## Step pinning by immobile impurities

Immobile impurities on a terrace stop a growth step when its critical radius is at least half their spacing. In terms of the supersaturation $\sigma$ this defines a dead zone $0<\sigma\le\sigma^*$. Above it the Cabrera–Vermilyea law gives the mean step velocity. The threshold follows from the geometry of a pinned line, and the velocity law needs one further premise about how the step bends during a passage.

### Premises and conventions

**Step.** A single isolated step separates an upper from a lower terrace and advances towards the lower one. Its free energy per length $\gamma$ is independent of orientation and of supersaturation. One growth unit added to the step moves it over a terrace area $s$.

**Driving force.** The transfer of one growth unit from the surroundings to a straight step lowers the free energy by $\Delta\mu>0$, which is the same everywhere along the step. The supersaturation is defined as

$$\sigma=\frac{\Delta\mu}{kT}. \tag{1}$$

If $\Delta\mu=kT\ln S$ defines the supersaturation ratio $S$, then $\sigma=\ln S$, and the relative supersaturation is $S-1=e^{\sigma}-1$.

**Curvature.** The curvature $\kappa$ is positive where the step bulges towards the lower terrace.

**Kinetics.** The normal velocity of the step is proportional to the free energy released per added growth unit, with a constant mobility $M$. The motion is deterministic, so thermally activated escape from a stationary shape is excluded.

**Stoppers.** The impurities are immobile points which the step cannot cross. They form a square lattice of density $n_i$, so that their spacing is

$$d=n_i^{-1/2}. \tag{2}$$

The step runs on average parallel to a lattice row and has the period and the mirror symmetry of that row. Away from the points the impurities change neither $\gamma$ nor $M$. When the parts of the step on both sides of a stopper meet ahead of it, they join, and the step leaves that stopper behind.

### Velocity of a curved step

Let the step have length $L$, and let it have swept an area $A$. The free energy, counted from a reference position, is

$$G=\gamma L-\frac{\Delta\mu}{s}A, \tag{3}$$

because the area $A$ contains $A/s$ added growth units.

Displace the step by a small normal distance $\delta n(\ell)$, where $\ell$ is the arc length and $\delta n=0$ at the stoppers. The swept area changes by $\delta A=\int\delta n\,d\ell$. An element of length $d\ell$ on a circle of radius $1/\kappa$ is stretched by the factor $1+\kappa\,\delta n$, so the length changes by $\delta L=\int\kappa\,\delta n\,d\ell$. Hence

$$\delta G=\int\left(\gamma\kappa-\frac{\Delta\mu}{s}\right)\delta n\,d\ell. \tag{4}$$

One growth unit corresponds to $\int\delta n\,d\ell=s$. Added where the curvature is $\kappa$, it releases the free energy $\Delta\mu-s\gamma\kappa$. The kinetic premise therefore gives

$$v_n=M(\Delta\mu-s\gamma\kappa). \tag{5}$$

For a straight step this becomes $v_0=M\Delta\mu=MkT\sigma$. With the critical radius

$$\rho_c=\frac{s\gamma}{\Delta\mu}=\frac{s\gamma}{kT\sigma}, \tag{6}$$

equation (5) takes the form

$$v_n=v_0(1-\rho_c\kappa). \tag{7}$$

A circular island confirms the meaning of $\rho_c$. Its free energy $2\pi\gamma R-\pi R^2\Delta\mu/s$ has zero derivative at $R=\rho_c$, where (7) also gives zero velocity.

### Circular arcs between two stoppers

A pinned step is at rest if $v_n=0$ at every point between its stoppers. By (7) its curvature must then equal $1/\rho_c$ everywhere, so each segment is an arc of a circle of radius $\rho_c$. The question is whether such an arc fits between two points a distance $d$ apart.

Consider an arc of radius $R$ through two neighbouring stoppers, and let it subtend the angle $2\theta$ at its centre. Half the chord is $R\sin\theta=d/2$. The curvature and the length are therefore

$$\kappa=\frac{1}{R}=\frac{2\sin\theta}{d},\qquad L=2R\theta=\frac{d\,\theta}{\sin\theta}. \tag{8}$$

The area between arc and chord is the circular sector minus the triangle:

$$A=R^2(\theta-\sin\theta\cos\theta)=\frac{d^2}{4}\,\frac{\theta-\sin\theta\cos\theta}{\sin^2\theta}. \tag{9}$$

Differentiation gives

$$\frac{dL}{d\theta}=d\,\frac{\sin\theta-\theta\cos\theta}{\sin^2\theta},\qquad
\frac{dA}{d\theta}=\frac{d^2}{2}\,\frac{\sin\theta-\theta\cos\theta}{\sin^3\theta}. \tag{10}$$

The ratio is $dL/dA=2\sin\theta/d=\kappa$. Along the family of arcs, (3) thus yields

$$\frac{dG}{dA}=\gamma\kappa-\frac{\Delta\mu}{s}
=\gamma\left(\frac{2\sin\theta}{d}-\frac{1}{\rho_c}\right). \tag{11}$$

The line tension opposes the advance most strongly at $\theta=\pi/2$. There the arc is a semicircle with

$$R=\frac d2,\qquad \kappa_{\max}=\frac2d. \tag{12}$$

At the semicircle the segments on the two sides of a stopper have tangents perpendicular to the row. If they bulge further, they meet ahead of the stopper and join. The semicircle is thus the shape that separates pinned from released arcs.

### The arrest threshold

**Case $\rho_c\ge d/2$.** The equation $\sin\theta^*=d/(2\rho_c)$ has a solution with $0<\theta^*\le\pi/2$. The corresponding arc is stationary by (7). Let the step start straight along the row, which places it behind this arc.

Suppose that the advancing step touches the arc for the first time at a point between the stoppers. The tangents coincide there. Since the step still lies behind the arc on both sides of the contact, its curvature at that point is at least $1/\rho_c$. By (7) its velocity is then not positive. The comparison principle for curvature-driven curves turns this observation into the statement that the step stays behind the stationary arc. The step remains confined to a bounded region, so its long-time mean velocity is zero.

**Case $\rho_c<d/2$.** A circle of radius $\rho_c$ has a diameter smaller than the chord $d$, and no stationary arc fits between the stoppers. To show that the step also gets through, take a trial arc that grows from the straight line to the semicircle. By (12), the velocity (7) on every arc of this family is at least

$$v_0\left(1-\frac{2\rho_c}{d}\right)>0. \tag{13}$$

Let the trial arc grow so slowly that its normal displacement rate stays below this value at every point. The comparison principle, now with the sides exchanged, keeps the real step level with or ahead of the trial arc. The trial arc reaches the semicircle in a finite time. The driving force there still exceeds the line tension, so the step bulges beyond the semicircle and is released.

The step therefore advances if and only if $d>2\rho_c$. Inserting (2) and (6) gives

$$\frac{1}{\sqrt{n_i}}>\frac{2s\gamma}{kT\sigma}
\quad\Longleftrightarrow\quad
\sigma>\sigma^*=\frac{2\gamma s\sqrt{n_i}}{kT}. \tag{14}$$

With $\sigma$ defined by (1), this result requires no expansion for small supersaturation. The relative supersaturation at the threshold is $e^{\sigma^*}-1$. It is convenient to introduce

$$q=\frac{2\rho_c}{d}=\frac{\sigma^*}{\sigma}, \tag{15}$$

so that the step moves for $0<q<1$ and is arrested for $q\ge1$.

### Mean velocity above the threshold

Follow the point of the step midway between two neighbouring stoppers. Let $y$ be its distance ahead of the row. By mirror symmetry its normal points along the mean direction of advance, so (7) gives

$$\frac{dy}{dt}=v_0\left[1-\rho_c\kappa_a(y)\right], \tag{16}$$

where $\kappa_a$ is the curvature at this midpoint.

A closed velocity law needs the function $\kappa_a(y)$. The step is taken to be straight at $y=0$, to reach the curvature $2/d$ of the semicircle at $y=d/2$, and to be straight again at the next row, $y=d$. The value $y=d/2$ agrees with the height of a semicircle over its chord. The premise that completes the model is a single harmonic with these properties:

$$\kappa_a(y)=\frac2d\sin^2\frac{\pi y}{d}. \tag{17}$$

The time needed to advance by one row is then

$$\tau=\int_0^d\frac{dy}{v_0\left[1-q\sin^2(\pi y/d)\right]}
=\frac{d}{\pi v_0}\int_{-\pi/2}^{\pi/2}\frac{du}{1-q\sin^2u}. \tag{18}$$

The second form uses $u=\pi y/d$ and the period $\pi$ of the integrand. Now substitute $w=\tan u$. With $\sin^2u=w^2/(1+w^2)$ and $du=dw/(1+w^2)$, the factors $1+w^2$ cancel:

$$\tau=\frac{d}{\pi v_0}\int_{-\infty}^{\infty}\frac{dw}{1+(1-q)w^2}
=\frac{d}{v_0\sqrt{1-q}}. \tag{19}$$

The midpoint and the step as a whole advance by the same distance $d$ in each cycle. The mean velocity is therefore $\bar v=d/\tau$:

$$\boxed{\;\bar v=v_0\sqrt{1-\frac{2\rho_c}{d}}
=v_0\sqrt{1-\frac{\sigma^*}{\sigma}},\qquad \sigma>\sigma^*.\;} \tag{20}$$

This is the Cabrera–Vermilyea law. The largest midpoint velocity in the cycle is $v_0$ and the smallest is $v_0(1-q)$, so $\bar v$ is also the geometric mean of these extremes.

### What depends on the bending profile

The threshold (14) was obtained without (17), whereas the velocity (20) uses it. A second profile shows which features of (20) survive a change of this premise.

Suppose that the step keeps the shape of a circular arc up to the semicircle. The height of an arc is $y=R(1-\cos\theta)=(d/2)\tan(\theta/2)$. With $x=2y/d=\tan(\theta/2)$, equation (8) becomes

$$\kappa_a=\frac2d\,\frac{2x}{1+x^2},\qquad 0\le x\le1. \tag{21}$$

For the second half of the cycle assume the mirror image, $\kappa_a(d-y)=\kappa_a(y)$. Twice the time of the first half gives $\tau_{\rm arc}=(d/v_0)F(q)$ with

$$F(q)=\int_0^1\frac{dx}{1-2qx/(1+x^2)}
=1+\int_0^1\frac{2qx\,dx}{x^2-2qx+1}. \tag{22}$$

Write the numerator as $q(2x-2q)+2q^2$. The first part integrates to $q\ln(2-2q)$. For the second part complete the square in the denominator, $(x-q)^2+1-q^2$, and set $q=\sin\varphi$. The integral of the second part is

$$\frac{2q^2}{\cos\varphi}\left[\arctan\frac{1-\sin\varphi}{\cos\varphi}+\arctan\frac{\sin\varphi}{\cos\varphi}\right]
=\frac{2q^2}{\cos\varphi}\left(\frac\pi4+\frac\varphi2\right), \tag{23}$$

because the two arctangents equal $\pi/4-\varphi/2$ and $\varphi$. Altogether,

$$F(q)=1+q\ln(2-2q)+\frac{q^2\left(\pi/2+\arcsin q\right)}{\sqrt{1-q^2}},\qquad
\bar v_{\rm arc}=\frac{v_0}{F(q)}. \tag{24}$$

The arc profile gives the lower velocity for every $0<q<1$. To see this, note that $2x/(1+x^2)=\sin(2\arctan x)$. The arctangent is concave on $0\le x\le1$ and lies above its chord there, so $2\arctan x\ge\pi x/2$. Both angles lie between $0$ and $\pi/2$, and thus

$$\sin(2\arctan x)\ge\sin\frac{\pi x}{2}\ge\sin^2\frac{\pi x}{2}. \tag{25}$$

The last expression is the harmonic profile (17) in units of $2/d$. The arc is more strongly curved at each intermediate height, and the step takes longer.

Near the threshold both profiles give a square root. Let a profile have a single maximum at $y=d/2$, with

$$\kappa_a\simeq\frac2d\left(1-cz^2\right),\qquad z=\frac{y-d/2}{d},\qquad c>0. \tag{26}$$

As $q\to1$, the integrand of the passage time stays bounded away from the maximum, while the contribution from its neighbourhood diverges. The leading term is

$$\tau\simeq\frac{d}{v_0}\int_{-\infty}^{\infty}\frac{dz}{(1-q)+cz^2}
=\frac{\pi d}{v_0\sqrt{c(1-q)}}, \tag{27}$$

and hence $\bar v\simeq v_0(\sqrt c/\pi)\sqrt{1-q}$. The harmonic profile has $c=\pi^2$ and reproduces the factor 1 of (20). The arc profile has $c=2$ and gives the factor $\sqrt2/\pi$. The exponent $1/2$ thus follows from a quadratic curvature maximum, and the prefactor depends on its width.

Close to the threshold, the curves for the harmonic and the arc profile become nearly parallel when $\bar v/v_0$ is plotted against $1-q$ on logarithmic axes. Their common slope is the exponent $1/2$, and the arc profile approaches its limiting law with the smaller prefactor $\sqrt2/\pi$. Far above the threshold, as $1-q\to1$, the two profiles give the same velocity $v_0$.

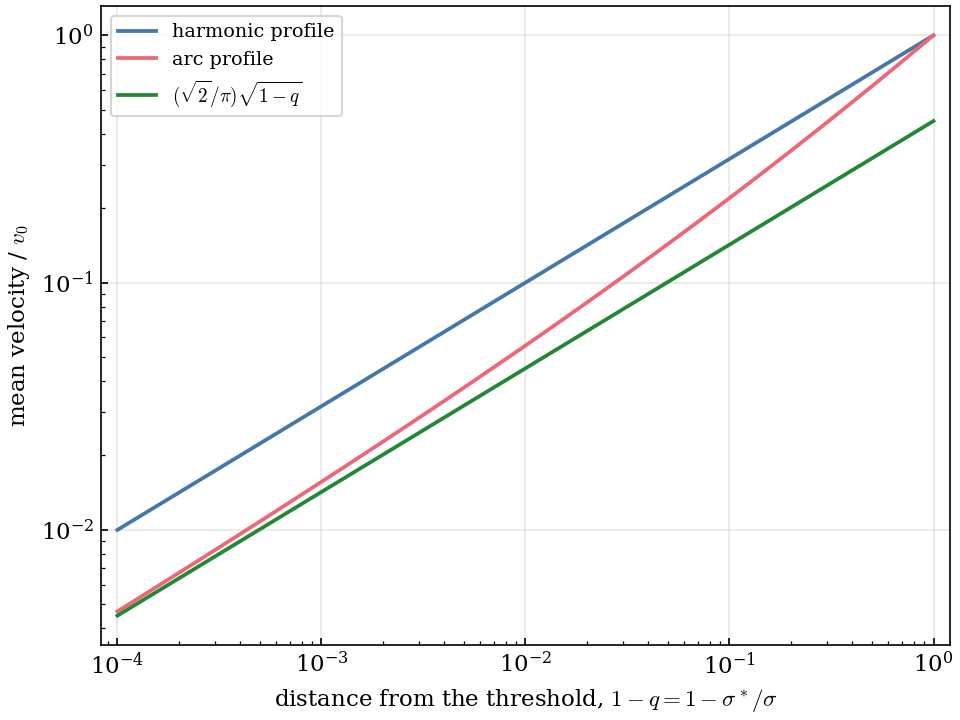

### Velocity as a function of supersaturation

The velocity $v_0=MkT\sigma$ itself depends on $\sigma$. Inserting it into (20) gives

$$\bar v=MkT\sqrt{\sigma(\sigma-\sigma^*)},\qquad \sigma>\sigma^*, \tag{28}$$

and $\bar v=0$ for $0<\sigma\le\sigma^*$. For large $\sigma/\sigma^*$ the expansion of the root yields

$$\bar v\to MkT\left(\sigma-\frac{\sigma^*}{2}\right). \tag{29}$$

The asymptote (29) meets the axis $\bar v=0$ at $\sigma^*/2$. Within the model, the width of the dead zone is therefore twice the intercept of the asymptote.

### Illustration: a step on c-plane GaN and Si–N sites

Consider a model terrace on c-plane GaN on which Si–N sites are assumed to act as the point stoppers described above. The growth unit is one Ga–N pair. The terrace area per pair is assumed to be $s=$ 0.09 nm², and the step free energy is assumed to be $\gamma=$ 0.3 eV/nm. The conditions are $T=$ 1300 K, $n_i=$ 10¹² cm⁻² and $\sigma=$ 0.08.

Equation (2) gives the stopper spacing $d=$ 10.0 nm. On average there is one stopper per 1110 growth-unit areas. From (14) the dead zone extends to

$\sigma^*=$ 0.0482,

which corresponds to a relative supersaturation of 0.0494. The chosen $\sigma$ lies above this threshold.

The critical radius (6) is $\rho_c=$ 3.01 nm, and its double, 6.03 nm, is smaller than $d$. The step can therefore pass. With $q=$ 0.603, the Cabrera–Vermilyea law (20) gives

$\bar v/v_0=$ 0.630.

The arc profile (24) gives 0.535 for the same ratio, which lies below the harmonic result as (25) requires.

At fixed $\sigma$ and $T$, arrest sets in when the spacing has shrunk to $2\rho_c$. The corresponding stopper density is $1/(4\rho_c^2)=$ 2.75 × 10¹² cm⁻². At this density and above it, the model step stands still.